# When does "quasi-static" hold for acceleration leakage in a tuning-fork gyroscope?

Two equal masses $m$ hang from a chip frame on springs $k_1=k+\delta k/2$ and $k_2=k-\delta k/2$, and a spring $k_c>0$ couples them. The springs are linear and damping is left out. The frame accelerates by $a$ along the direction of motion, and $x_1,x_2$ are displacements relative to the frame. The frequencies of the matched fork ($\delta k=0$) are

$$\omega_i^2=\frac{k}{m},\qquad \omega_a^2=\frac{k+2k_c}{m}$$

for in-phase and anti-phase motion. To first order in $\delta k$, a quasi-static acceleration leaks into the half-differential displacement $d=(x_1-x_2)/2$ as

$$d_0=\frac{\delta k\,a}{2m\,\omega_i^2\omega_a^2}.$$

The assumption examined here is the word *quasi-static*.

## Step 1: Find where it enters

With the common displacement $s=(x_1+x_2)/2$, half the sum and half the difference of the two equations of motion are

$$m\ddot s+k\,s+\tfrac{\delta k}{2}\,d=-ma,$$
$$m\ddot d+(k+2k_c)\,d+\tfrac{\delta k}{2}\,s=0.$$

**Predict:** which terms must be dropped to reach $d_0$?

**Answer:** $m\ddot s$ and $m\ddot d$ go, by the quasi-static assumption. The term $\tfrac{\delta k}{2}d$ in the first equation goes too, because $d$ is itself of first order in $\delta k$. Then $s=-a/\omega_i^2$, and the second equation turns this into $d_0$. The assumption therefore enters twice, once in each mode.

## Step 2: Put the inertia back

Let the frame vibrate with $a=A\cos\Omega t$, where $\Omega<\omega_i$. The steady response is $s=S\cos\Omega t$, $d=D\cos\Omega t$, and each second derivative brings a factor $-\Omega^2$.

**Predict:** how do the two stiffnesses $k$ and $k+2k_c$ change?

**Answer:** each is reduced by $m\Omega^2$. Solving the pair of equations gives

$$D=\frac{\tfrac12\,\delta k\,mA}{(k-m\Omega^2)(k+2k_c-m\Omega^2)-\tfrac14\delta k^2}.$$

To first order in $\delta k$ the last term of the denominator drops out:

$$D_1=\frac{\delta k\,A}{2m(\omega_i^2-\Omega^2)(\omega_a^2-\Omega^2)}.$$

## Step 3: Extract the first correction

Let $D_0$ be the static result with $a$ replaced by $A$. Then

$$\frac{D_1}{D_0}=\frac{1}{(1-\Omega^2/\omega_i^2)(1-\Omega^2/\omega_a^2)}.$$

**Predict:** does the static formula give too much leakage or too little?

**Answer:** too little. For $0<\Omega<\omega_i<\omega_a$ both brackets lie between 0 and 1, so the ratio exceeds 1. Expanding each factor as a geometric series gives

$$\boxed{\frac{D_1}{D_0}=1+\Omega^2\left(\frac1{\omega_i^2}+\frac1{\omega_a^2}\right)+O(\Omega^4)}$$

Each mode contributes one term, and the lower in-phase frequency contributes the larger one.

There is a trap here. With the fractional mismatch $\delta=\delta k/k$, the static amplitude becomes

$$D_0=\frac{\delta\,A}{2\omega_a^2}.$$

At fixed $\delta$ the in-phase frequency has cancelled. It returns in the correction, where it carries the greater weight.

## Step 4: Put in numbers

Take a model polysilicon tuning fork with a stiffness mismatch $\delta$ of 1 percent. Its assumed frequencies are $\omega_i/2\pi$ = 10 kHz and $\omega_a/2\pi$ = 15 kHz. The frame vibrates at an assumed 2 kHz with an assumed acceleration amplitude of 10 m/s².

**Predict:** which mode supplies most of the correction, and by what factor does it exceed the other?

**Answer:** the in-phase mode, by the factor $\omega_a^2/\omega_i^2$ = 2.25.

| Quantity | Value |
|---|---|
| In-phase term $\Omega^2/\omega_i^2$ | 4 percent |
| Anti-phase term $\Omega^2/\omega_a^2$ | 1.78 percent |
| First correction, their sum | 5.78 percent |
| Static amplitude $D_0$ | 5.63 pm |
| $D_0$ with the first correction | 5.95 pm |
| $D_1$, all orders in $\Omega$ | 5.97 pm |

Does the dropped $\delta k^2$ term spoil this comparison? Relative to the product it is subtracted from, it is

$$\varepsilon=\frac{\delta^2\omega_i^4}{4(\omega_i^2-\Omega^2)(\omega_a^2-\Omega^2)},$$

which is 1.2 × 10⁻⁵ here, less than a thousandth of the first correction. For these values, at 2 kHz, inertia changes the leakage far more than the second order in the mismatch does.

The static formula and its first correction are compared with $D_1$, all relative to $D_0$, as the vibration frequency varies at fixed $\omega_i/2\pi$ = 10 kHz and $\omega_a/2\pi$ = 15 kHz. At 2 kHz the corrected value almost coincides with $D_1/D_0$, while the static one is visibly too low. Towards the in-phase resonance $D_1/D_0$ climbs ever more steeply, and the first correction falls short as well.

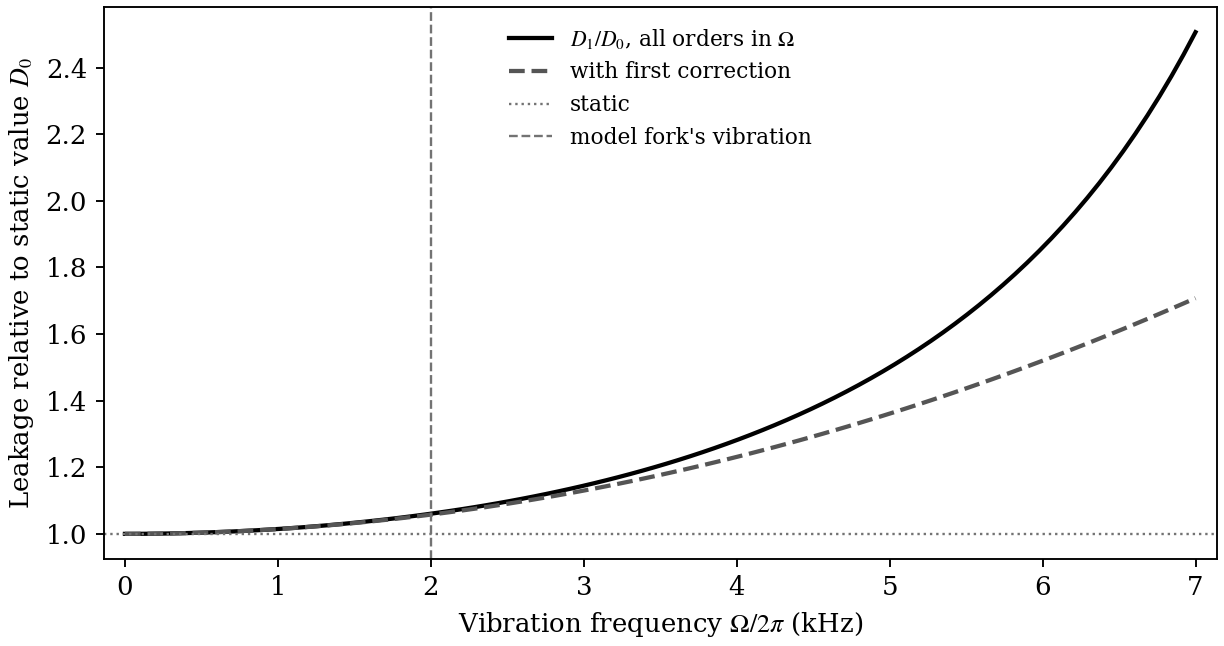

## Step 5: Check yourself

At what vibration frequency does the first correction equal 1 percent?

**Predict** first whether reducing the correction by some factor requires reducing the frequency by the same factor.

**Answer:** it does not. The correction grows as $\Omega^2$, so the frequency falls by the square root of that factor. Setting the correction equal to $\delta$ gives

$$\frac{\Omega}{2\pi}=\frac{1}{2\pi}\sqrt{\frac{\delta}{1/\omega_i^2+1/\omega_a^2}},$$

which is 832 Hz for the model fork.